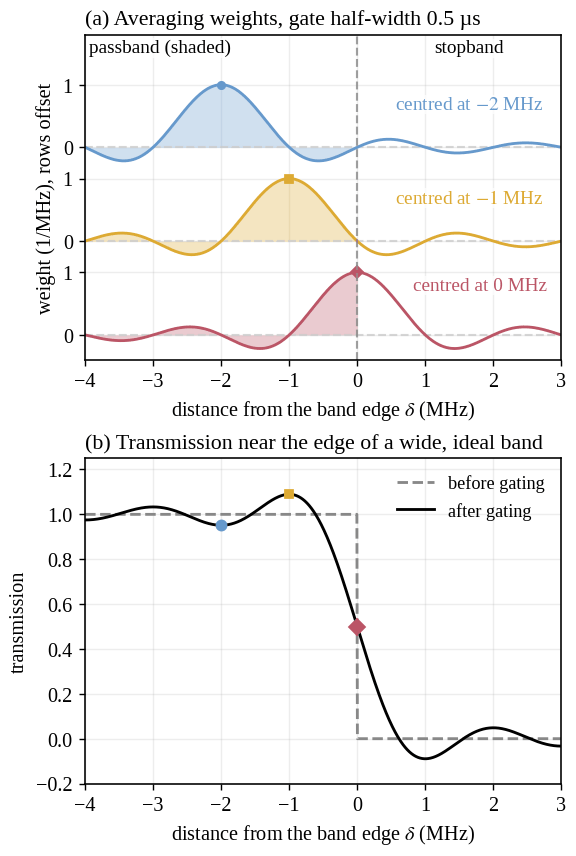

# Reading a gated band edge as a sum of lobes

Time gating averages a filter's response over neighbouring frequencies. Here a rectangular gate, centred on the signal delay, acts on an ideal band edge. Transmission means signed amplitude with the delay phase removed.

## From weights to transmission

**One row, one point.** Each curve in (a) shows the weights for one output frequency. The input is 1 in the passband and 0 beyond it, so the signed shaded area is the output: the marker of the same colour in (b). The red row is cut through its centre of symmetry. Its total area is 1, so the diamond sits at one half.

**One step, one lobe.** Go up from the yellow row to the blue. The weights slide 1 MHz into the passband, and one more lobe becomes shaded: the negative one between −1 and 0 MHz. It is about 0.22 deep and 1 MHz wide. Treated as a sine arch, it has an area of $(2/\pi)\times0.22\times1\approx0.14$. Check this against the drop from square to circle in (b).

**Zeros set the turning points.** In the yellow and blue rows, the weight crosses zero exactly at the dashed edge. A small shift then adds no area, so the black curve is flat at both markers.

**Symmetry gives the stopband.** Read how far the square rises above 1. The curve must dip equally far below 0 at +1 MHz. On a logarithmic magnitude plot, that dip appears as a sidelobe near −21 dB, although the ungated stopband transmits nothing.

## Changing the gate

Double the half-width $a$ from 0.5 to 1 µs. Every lobe becomes twice as tall and half as wide, so its area is unchanged. The ripples in (b) keep their heights and move to half their distance from the edge.

A real edge has a finite width. Once the gate is long enough to resolve it, the error does shrink.